Student: The Hartree–Fock exchange term is an integral operator. How can one function of position stand in for it?

Lecturer: As an average, and we can derive what that average keeps and what it loses. First the premises. We have N nonrelativistic electrons with Coulomb repulsion in a fixed, spin-independent external potential v_ext. We use Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1, and "potential" means the potential energy of an electron. The symbols r and r′ are position vectors, and integrals over them cover all space.

The state is one Slater determinant, and each spin orbital is a spatial function times a spin-up or spin-down function. The occupied spatial orbitals χᵢ of spin s are orthonormal. I suppress their spin label, and sums over i or j run over the occupied orbitals of that spin. The density matrix and the densities are

γₛ(r,r′) = Σᵢ χᵢ(r) χᵢ*(r′),  ρₛ(r) = γₛ(r,r),  ρ = ρ↑ + ρ↓.  (1)

It follows that γₛ(r′,r) = γₛ*(r,r′).

Student: Nothing there mentions exchange. Where does it enter?

Lecturer: In the energy. By the Slater–Condon rules, each pair of spin orbitals contributes a Coulomb integral minus an exchange integral. The exchange integral vanishes for opposite spins because the spin functions are orthogonal. With h = −½∇² + v_ext,

E = Σₛ Σᵢ ⟨χᵢ|h|χᵢ⟩ + E_H + Eₓ,

E_H = ½ ∬ ρ(r) ρ(r′)/|r − r′| d³r d³r′,

Eₓ = −½ Σₛ Σᵢ Σⱼ ∬ χᵢ*(r) χⱼ(r) χⱼ*(r′) χᵢ(r′)/|r − r′| d³r d³r′.

The sum over j gives γₛ(r,r′) and the sum over i its complex conjugate, so

Eₓ = −½ Σₛ ∬ |γₛ(r,r′)|²/|r − r′| d³r d³r′.  (2)

Student: You have included i = j, but an electron does not repel itself.

Lecturer: Those terms occur in E_H and Eₓ with opposite signs and cancel in E. Now make E stationary, treating χᵢ and χᵢ* as independent. In |γₛ|² = γₛ(r,r′)γₛ(r′,r), the function χᵢ* occurs in both factors. The two contributions are equal after interchanging r and r′, which removes the ½. Hence δEₓ/δχᵢ*(r) = −(Kₛχᵢ)(r), where

(Kₛχᵢ)(r) = ∫ γₛ(r,r′) χᵢ(r′)/|r − r′| d³r′.  (3)

In the same way E_H contributes v_H χᵢ, with v_H(r) = ∫ ρ(r′)/|r − r′| d³r′. Enforcing orthonormality with Lagrange multipliers λⱼᵢ gives

(h + v_H − Kₛ)χᵢ = Σⱼ λⱼᵢ χⱼ.

The operator on the left is Hermitian, so the matrix λ is Hermitian. A unitary mixing of the occupied orbitals of one spin leaves γₛ, and therefore the operator, unchanged. We choose the mixing that diagonalises λ and obtain the Hartree–Fock equations,

(h + v_H − Kₛ)χᵢ = εᵢ χᵢ.  (4)

Student: Then I can make exchange local without averaging. Wherever χᵢ is nonzero, I write −Kₛχᵢ = vᵢχᵢ with

vᵢ(r) = −(Kₛχᵢ)(r)/χᵢ(r).  (5)

Lecturer: You can, but each orbital then has its own potential. Moreover, vᵢ can be complex, and it diverges at a node of χᵢ where Kₛχᵢ does not vanish. To get one potential for each spin, weight vᵢ by the fraction of the spin density that orbital i supplies at that point:

wᵢ(r) = |χᵢ(r)|²/ρₛ(r),  Σᵢ wᵢ = 1.

We work at points where ρₛ > 0. The product wᵢvᵢ = −χᵢ*(Kₛχᵢ)/ρₛ has no orbital in its denominator, so it extends to the nodes. Slater's potential is the sum v_S = Σᵢ wᵢvᵢ. Inserting (3),

v_S(r) = −[1/ρₛ(r)] ∫ γₛ(r,r′) [Σᵢ χᵢ*(r) χᵢ(r′)]/|r − r′| d³r′.

The sum in brackets is γₛ*(r,r′), and therefore

v_S(r) = −[1/ρₛ(r)] ∫ |γₛ(r,r′)|²/|r − r′| d³r′.  (6)

This is real and negative. Since it is built from γₛ, it is unchanged by unitary mixing of the occupied orbitals. I write v_S,s when the spin label matters.

Student: Those weights look chosen to make the algebra close. Why should I prefer them?

Lecturer: They solve a least-squares problem. At a fixed point r, replace −Kₛ by a real number u and add up the squared errors over the occupied orbitals:

Q(u) = Σᵢ |Kₛχᵢ + uχᵢ|².

We have just seen that Σᵢ χᵢ*Kₛχᵢ = −ρₛv_S. Expanding and completing the square,

Q(u) = Σᵢ |Kₛχᵢ|² − 2uρₛv_S + u²ρₛ = Q(v_S) + ρₛ(u − v_S)².  (7)

Because ρₛ > 0, the minimum lies at u = v_S.

Student: Equation (6) looks like the potential of a charge cloud. How much charge does the cloud hold?

Lecturer: Define the exchange hole around an electron at r, counted as a positive density of missing electrons:

nₓ(r,r′) = |γₛ(r,r′)|²/ρₛ(r),  so that  v_S(r) = −∫ nₓ(r,r′)/|r − r′| d³r′.  (8)

Orthonormality gives

∫ |γₛ(r,r′)|² d³r′ = Σᵢ Σⱼ χᵢ(r) χⱼ*(r) δᵢⱼ = ρₛ(r),

and hence

∫ nₓ(r,r′) d³r′ = 1.  (9)

The hole holds one electron, wherever r lies. If a single orbital χ of that spin is occupied, nₓ = |χ(r′)|², and v_S cancels that electron's own contribution to v_H.

Student: You are about to conclude that v_S tends to −1/|r| far from an atom. Unit charge is not enough for that. What if the hole follows the electron outward?

Lecturer: We need a premise that prevents it. Call a system finite if there are positive constants C and a with ρₛ(r′) ≤ C exp(−a|r′|) everywhere. The Cauchy–Schwarz inequality applied to the sum in (1) gives |γₛ(r,r′)|² ≤ ρₛ(r)ρₛ(r′), so

nₓ(r,r′) ≤ ρₛ(r′) ≤ C exp(−a|r′|).

This bound is independent of r, so the hole stays with the system. By (8) and (9),

v_S(r) + 1/|r| = ∫ nₓ(r,r′) [1/|r| − 1/|r − r′|] d³r′.

The triangle inequality says that |r − r′| and |r| differ by at most |r′|. The bracket is therefore at most |r′|/(|r| |r − r′|) in magnitude, and

|v_S(r) + 1/|r|| ≤ (C/|r|) ∫ |r′| exp(−a|r′|)/|r − r′| d³r′.

The last integral is the potential of a positive spherical distribution of total charge 4π ∫₀^∞ t³ exp(−at) dt = 24π/a⁴. By the shell theorem, a shell of radius t contributes its charge divided by the larger of t and |r|, which is at most its charge divided by |r|. Thus

|v_S(r) + 1/|r|| ≤ 24πC/(a⁴|r|²).  (10)

The bound falls faster than 1/|r|, so v_S approaches −1/|r| in the sense that |r|v_S → −1.

Student: Averaging discards information. Have we lost the exchange energy?

Lecturer: No. Multiply (6) by ρₛ(r), integrate over r, sum over spins and compare with (2):

Eₓ = ½ Σₛ ∫ ρₛ(r) v_S,s(r) d³r.  (11)

This holds for any determinant of our form, provided v_S is built from the orbitals of that determinant. If both spins occupy the same spatial orbitals, the two potentials coincide and

Eₓ = ½ ∫ ρ(r) v_S(r) d³r.  (12)

Student: I would like a case where I can see both the separate vᵢ and their average.

Lecturer: Take the uniform gas with equal spin populations in a periodic box of volume Ω, and let Ω → ∞ at fixed ρ. A uniform positive background supplies v_ext and cancels v_H. For each spin we occupy the plane waves χₖ = exp(ik·r)/√Ω with |k| < k_F. The letters k and q denote wave vectors in scalar products and in |k − q|, and their lengths elsewhere. Sums become Ω ∫ d³k/(2π)³, so

ρₛ = k_F³/(6π²),  k_F = (3π²ρ)^(1/3).  (13)

Insert the plane waves in (3). The Fourier transform of the Coulomb kernel at wave vector k − q is 4π/|k − q|², so Kₛχₖ is a constant times χₖ. The plane waves therefore solve (4), with εₖ = k²/2 + vₖ and

vₖ = −∫ (4π/|k − q|²) d³q/(2π)³,  taken over q < k_F.

With μ the cosine of the angle between k and q, the angular integral is

∫₋₁¹ dμ/(k² + q² − 2kqμ) = L/(kq),  where L = ln|(k + q)/(k − q)|.

This leaves vₖ = −[1/(πk)] ∫ qL dq, from 0 to k_F. Since dL/dq = 2k/(k² − q²), an antiderivative of qL is kq + ½(q² − k²)L, which is continuous at q = k. With x = k/k_F,

vₖ = −(2k_F/π) F(x),  F(x) = ½ + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.  (14)

The limits are F(0) = 1 and F(1) = ½. The orbital potential is thus −2k_F/π at k = 0 and −k_F/π at the Fermi surface.

Student: And every plane wave has the same |χₖ|², so the weights are equal. We need the plain mean of F over the Fermi sphere.

Lecturer: Yes. That mean is

⟨F⟩ = 3 ∫₀¹ x²F(x) dx = ½ + ¾ ∫₀¹ x(1 − x²) ln[(1 + x)/(1 − x)] dx.

Integrate by parts. An antiderivative of x(1 − x²) is −(1 − x²)²/4, and the derivative of the logarithm is 2/(1 − x²). The boundary terms vanish, so the last integral equals ½ ∫₀¹ (1 − x²) dx = 1/3. Hence ⟨F⟩ = ¾, and with (13),

v_S = −3k_F/(2π) = −(3/2)(3ρ/π)^(1/3).  (15)

Student: You never used the hole. Does (8) give the same number?

Lecturer: Put R = |r − r′| and y = k_F R. Summing the plane waves in (1) and integrating over angles gives γₛ = [1/(2π²R)] ∫ q sin(qR) dq, from 0 to k_F. That is

γₛ = 3ρₛ j₁(y)/y,  nₓ = 9ρₛ j₁(y)²/y²,

where j₀ = (sin y)/y and j₁ = (sin y − y cos y)/y² are spherical Bessel functions. Equation (8) becomes

v_S = −4π ∫₀^∞ nₓ R dR = −(6k_F/π) ∫₀^∞ [j₁(y)²/y] dy.

From dj₀/dy = −j₁ and dj₁/dy = j₀ − 2j₁/y we get d(j₀² + j₁²)/dy = −4j₁²/y. The sum j₀² + j₁² goes from 1 at the origin to 0 at infinity, so the integral is ¼, and we recover (15). Here the hole depends on R and does follow the electron. That is consistent with (10), because a constant density does not meet the premise of exponential decay.

Student: Equation (12) has the form of E_H = ½ ∫ ρv_H d³r, and v_H is the derivative of E_H with respect to the density. Is v_S then the derivative of Eₓ?

Lecturer: The gas is a counterexample. Equations (12) and (15) give

Eₓ/N = v_S/2 = −3k_F/(4π),  Eₓ/Ω = −¾ (3/π)^(1/3) ρ^(4/3).  (16)

The Hartree energy is quadratic in the density, whereas this goes as the power 4/3. Differentiating,

d(Eₓ/Ω)/dρ = −(3ρ/π)^(1/3) = −k_F/π = ⅔ v_S.  (17)

The derivative equals vₖ at the Fermi surface, where added electrons go, while v_S is the mean over the whole sphere. Replacing −Kₛ by v_S in (4) is therefore an additional step: it minimises Q, and it does not follow from making E stationary.

Student: How large are these potentials for the conduction electrons of sodium?

Lecturer: We model those electrons as the unpolarised uniform gas with an assumed density ρ = 2.5 × 10²² cm⁻³, so the numbers belong to the model and not to the real metal. To restore units, lengths are multiplied by the Bohr radius, a₀ = 0.0529 nm, and energies by the hartree, 27.21 eV.

Equation (13) gives k_F = 0.479 in atomic units, or 9.05 nm⁻¹. By (14), the orbital potential is −8.29 eV at k = 0 and −4.15 eV at the Fermi surface. Their average over the occupied states, equation (15), is

v_S = −0.229 hartree = −6.22 eV.

Student: So the Hartree–Fock levels at k = k_F and k = 0 are separated by k_F²/2 + k_F/π, which is 7.26 eV. With the constant v_S in place of vₖ, the separation shrinks to the kinetic term, 3.12 eV.

Lecturer: Yes. The difference of 4.15 eV is the dependence on k that the average removes. The exchange energy survives the averaging: by (16) it is v_S/2 = −3.11 eV per electron, the Hartree–Fock value for this model gas.

The wave number k runs across the occupied states in the plot, which compares the orbital potential vₖ of (14) with the constant v_S at the fixed density ρ = 2.5 × 10²² cm⁻³. The orbital potential rises from −8.29 eV at k = 0 to −4.15 eV at the Fermi surface, so v_S = −6.22 eV is too shallow for the slow electrons and too deep for the fastest. The two cross well beyond k_F/2, because most states in the Fermi sphere lie at large k and dominate the average.

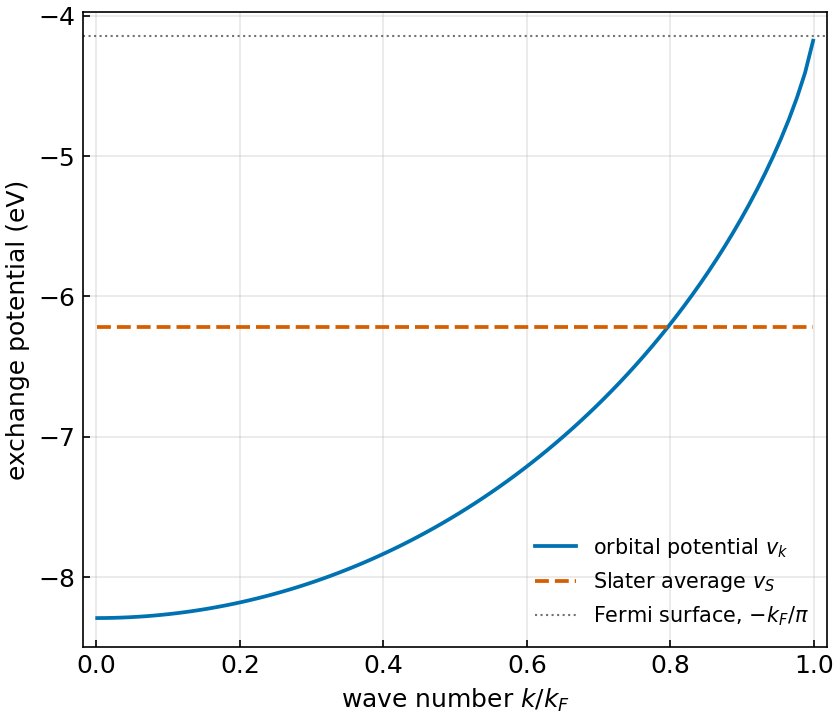

